The next calculation is for strontium, whose outer core overlaps its 5s shell. We want to know whether a model core, kept inside the exchange functional, merely shrinks the error of a pseudopotential on ionisation or also changes how that error grows as charge is removed. Local exchange at a single point in space already suggests an answer.

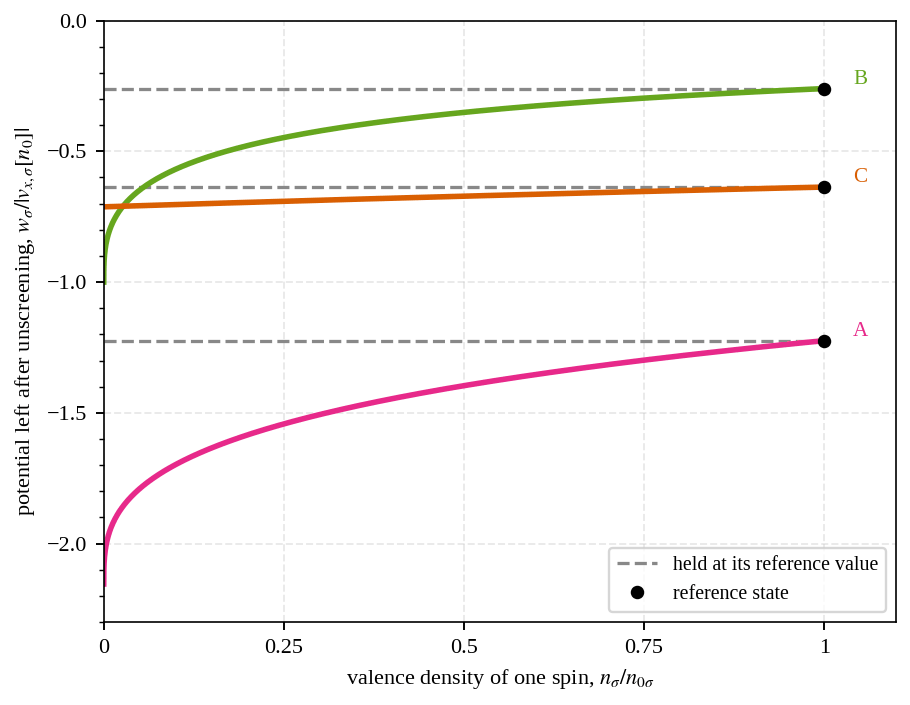

Each curve is the exchange potential that the ionic potential should carry as one spin's valence density $n_\sigma$ falls from its reference value $n_{0\sigma}$. The dashed line is what a fixed potential carries instead. In A and C the core density is ten times $n_{0\sigma}$, in B equal to it. Only C has a model core, of three times $n_{0\sigma}$.

**Estimate first.** The energy error isn't plotted, but it is an area: that between dashed line and curve, from the dot to the final density, in units of $n_{0\sigma}|v_{x,\sigma}[n_0]|$. Two ions are worth comparing:

- **Polarised:** one spin is emptied and the other stays at its dot. For A, the whole area is a little under two grid boxes of $0.25\times0.5$, or about 0.22.
- **Spin-averaged:** both spins stop at 0.5. For A, two narrow slivers give about 0.08 in total.

The ratio for A is nearly 3. For C, treat the area as a triangle: read the gap at the left edge and halve it. Set against 0.22, this gives the fraction of the error that should survive the model core. Stopping halfway leaves a quarter of the triangle per spin, hence half for two spins. The ratio should therefore fall to about 2.

**Run.** Keep the neutral atom's orbitals fixed and use local exchange alone. Join a smooth model core to the true core at a chosen radius, then compute the error left in both ions from total-energy differences. The baseline exists: without a model core, the exchange errors are 0.231 eV (polarised) and 0.072 eV (averaged), a ratio of 3.2.

Leave correlation out of this first run. With it, the uncorrected errors are 0.142 and 0.082 eV, a ratio of only 1.7, which would hide the change we are looking for. Add it afterwards as a separate contribution.

**Decide.**

- *Ratio near 2:* the remaining exchange error is nearly quadratic in the removed density. One evaluation of the exchange kernel in the neutral atom should then serve to rank further model cores, without a new pair of ions for each.
- *Ratio still near 3:* much of the remaining error comes from places where the model core is thin compared with the valence density, so that the steep left end of A survives. Raise the model core there before changing anything else.

An atom mixes many core-to-valence ratios, so the surviving fraction read from C is a local guide, not a forecast in eV. The ratio between the two ions is the sharper test.